# Two-orbital two-electron model: parameters from excitation energies

## Statement

Two electrons fill a real orbital $\phi_1$, and one real orbital $\phi_2$ is empty. Let $D=\varepsilon_2-\varepsilon_1$ be the gap between the Hartree–Fock orbital energies, and let

$$J=(\phi_1\phi_1|\phi_2\phi_2),\qquad K=(\phi_1\phi_2|\phi_1\phi_2),\qquad a=D-J+K,$$

with two-electron integrals $(\phi_p\phi_q|\phi_r\phi_s)$ in charge-density order: $\phi_p,\phi_q$ belong to the first electron and $\phi_r,\phi_s$ to the second. All three parameters are energies, and $a>0$ is a premise.

**Forward law.** Time-dependent Hartree–Fock (TDHF) theory gives the singlet and triplet excitation energies

$$\omega_S^2=a^2+2aK,\qquad \omega_T^2=a^2-2aK.$$

**Inverse law.** For real $\omega_S,\omega_T>0$ and a known gap $D$,

$$a=\sqrt{\frac{\omega_S^2+\omega_T^2}{2}},\qquad K=\frac{\omega_S^2-\omega_T^2}{4a},\qquad J=D-a+K.$$

**Error law.** To first order in the data errors,

$$\delta K=\frac{(a-K)\,\omega_S\,\delta\omega_S-(a+K)\,\omega_T\,\delta\omega_T}{2a^2},$$

$$\delta J=\delta D-\frac{K\,\omega_S\,\delta\omega_S+(2a+K)\,\omega_T\,\delta\omega_T}{2a^2}.$$

## Problem

The following data are made up for this exercise, in the form that a TDHF calculation on the hydrogen molecule would yield. The basis is minimal, with one function per atom and hence two molecular orbitals, and the bond length is 1.4 bohr (0.741 Å).

| Quantity | Value / eV |
|---|---|
| Singlet excitation energy $\omega_S$ | 25.3 |
| Triplet excitation energy $\omega_T$ | 15.1 |
| Orbital gap $D$ | 34.0 |

Each value is rounded, with an error of at most 0.05 eV. Find $J$ and $K$, and the intervals that the rounding permits.

## Answer

The two excitation energies give $a=$ 20.83 eV and $K=$ 4.94 eV. With the gap, $J=$ 18.11 eV. An error in $D$ shifts $J$ by the same amount and leaves $K$ unchanged. The sensitivities to the excitation energies at the data are:

| Parameter | per unit $\delta\omega_S$ | per unit $\delta\omega_T$ |
|---|---|---|
| $K$ | 0.463 | −0.448 |
| $J$ | −0.144 | −0.811 |

If all errors take their largest size and their least favourable signs, the first-order bounds are 0.0456 eV for $K$ and 0.0977 eV for $J$. The inverse law evaluated at the ends of the rounding intervals gives

- $K$ between 4.899 and 4.990 eV;
- $J$ between 18.013 and 18.209 eV.

An error in the triplet energy therefore shifts $J$ more than an equal error in the singlet energy.

## Proof of the forward law

Take the two spin-conserving excitations $1\sigma\to2\sigma$, with $\sigma=\alpha,\beta$. The response matrices are

$$A_{\sigma\tau}=\delta_{\sigma\tau}(D-J)+K,\qquad B_{\sigma\tau}=(1-\delta_{\sigma\tau})K.$$

In $A$, exchange contributes $-J$ for equal spins. In $B$, it contributes $-K$ for equal spins and cancels the Coulomb term there. The response equations are

$$AX+BY=\omega X,\qquad BX+AY=-\omega Y.$$

Their sum and difference are

$$(A+B)(X+Y)=\omega(X-Y),\qquad (A-B)(X-Y)=\omega(X+Y).$$

Eliminating $X+Y$ gives $(A+B)(A-B)(X-Y)=\omega^2(X-Y)$. Here

$$A-B=a\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad A+B=a\begin{pmatrix}1&0\\0&1\end{pmatrix}+2\begin{pmatrix}0&K\\K&0\end{pmatrix}.$$

Because $a>0$, the Casida matrix $(A-B)^{1/2}(A+B)(A-B)^{1/2}$ exists and equals $a(A+B)$. Its eigenvectors are $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$. The first changes both spin densities equally and is the singlet. The second leaves the total density unchanged and is the triplet component with zero spin projection. Their eigenvalues are $a^2+2aK$ and $a^2-2aK$, as stated.

## Proof of the inverse law

Adding the two forward equations gives $\omega_S^2+\omega_T^2=2a^2$, and $a>0$ selects the positive root. Subtracting them gives $\omega_S^2-\omega_T^2=4aK$. The definition of $a$ then yields $J$.

The gap is a necessary datum: $D$ and $J$ enter $A$ and $B$ through $D-J$ alone, so the excitation energies leave a common shift of $D$ and $J$ undetermined.

The inferred parameters also predict the Tamm–Dancoff energies, which follow from setting $B=0$. The eigenvalues of $A$ are

$$\Omega_S=a+K,\qquad \Omega_T=a-K,$$

or 25.78 eV and 15.89 eV. Both obey $\Omega^2-\omega^2=K^2$, so a separate Tamm–Dancoff calculation would test the inferred $K$.

## Proof of the error law

Differentiating $2a^2=\omega_S^2+\omega_T^2$ gives

$$\delta a=\frac{\omega_S\,\delta\omega_S+\omega_T\,\delta\omega_T}{2a}.$$

Differentiating $4aK=\omega_S^2-\omega_T^2$ gives

$$\delta K=\frac{\omega_S\,\delta\omega_S-\omega_T\,\delta\omega_T}{2a}-\frac{K}{a}\,\delta a.$$

Inserting $\delta a$ yields the stated $\delta K$, and $\delta J=\delta D-\delta a+\delta K$ yields the stated $\delta J$. For bounded errors, the absolute values of the terms add. For independent random errors, the variance of each parameter is the sum of the data variances, each multiplied by the square of its coefficient.

The intervals need no linearisation. The inverse law implies

$$\frac{K}{a}=\frac{\omega_S^2-\omega_T^2}{2(\omega_S^2+\omega_T^2)},$$

so $|K|<a/2$. Hence $K$ rises with $\omega_S$ and falls with $\omega_T$. Its maximum lies at the largest $\omega_S$ and smallest $\omega_T$, and its minimum at the opposite ends. Throughout the rounding intervals $\omega_S>\omega_T$, so $K>0$. Then $J$ falls with both excitation energies and rises with $D$, which fixes its extremes in the same way.

## Special case: the Hubbard dimer

Two sites with hopping amplitude $-t$, where $t>0$, and on-site repulsion $U\ge0$ have orbitals $\phi_{1,2}=(\chi_A\pm\chi_B)/\sqrt2$. Then $J=K=U/2$, and the orbital energies $\mp t+U/2$ give $D=2t$. The forward law becomes

$$\omega_S^2=2t(2t+U),\qquad \omega_T^2=2t(2t-U).$$

The Tamm–Dancoff triplet energy is $2t-U/2$. For the exact triplet energy, the determinants $\phi_1^2$ and $\phi_2^2$ have energies $\mp2t+U/2$ and coupling $U/2$. The lower eigenvalue is $U/2-\tfrac{1}{2}\sqrt{U^2+(4t)^2}$, and the triplet state has energy zero, so

$$\omega_T^{\rm exact}=\tfrac{1}{2}\left(\sqrt{U^2+(4t)^2}-U\right).$$

At $U=2t$ the TDHF triplet energy vanishes, whereas the Tamm–Dancoff value is $t$ and the exact value is $(\sqrt5-1)t$.

The triplet excitation energy of the dimer, in units of the fixed hopping parameter $t$, is plotted against $U/t$ for the exact solution and both approximations. The three curves start together at $2t$ with the same slope. With increasing repulsion both approximations fall below the exact energy, and TDHF falls much further than Tamm–Dancoff as $U$ approaches $2t$.

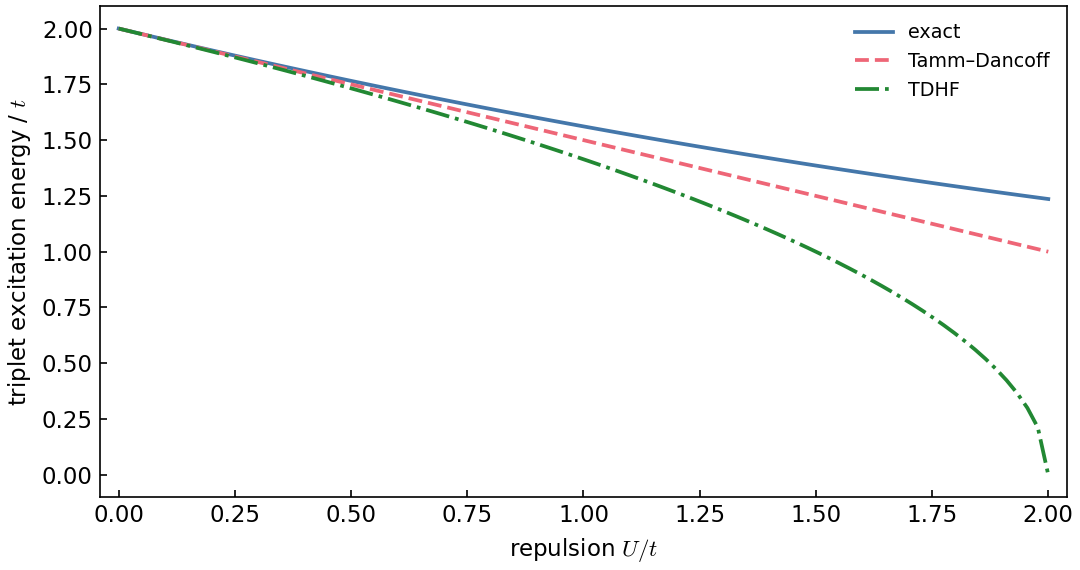

The two excitation energies of the problem alone could be fitted by a dimer with $2t=a$ and $U/2=K$. That dimer requires $D=a$. The smallest gap allowed by the rounding exceeds the largest allowed $a$ by 13.1 eV, so the third datum excludes the dimer for these data.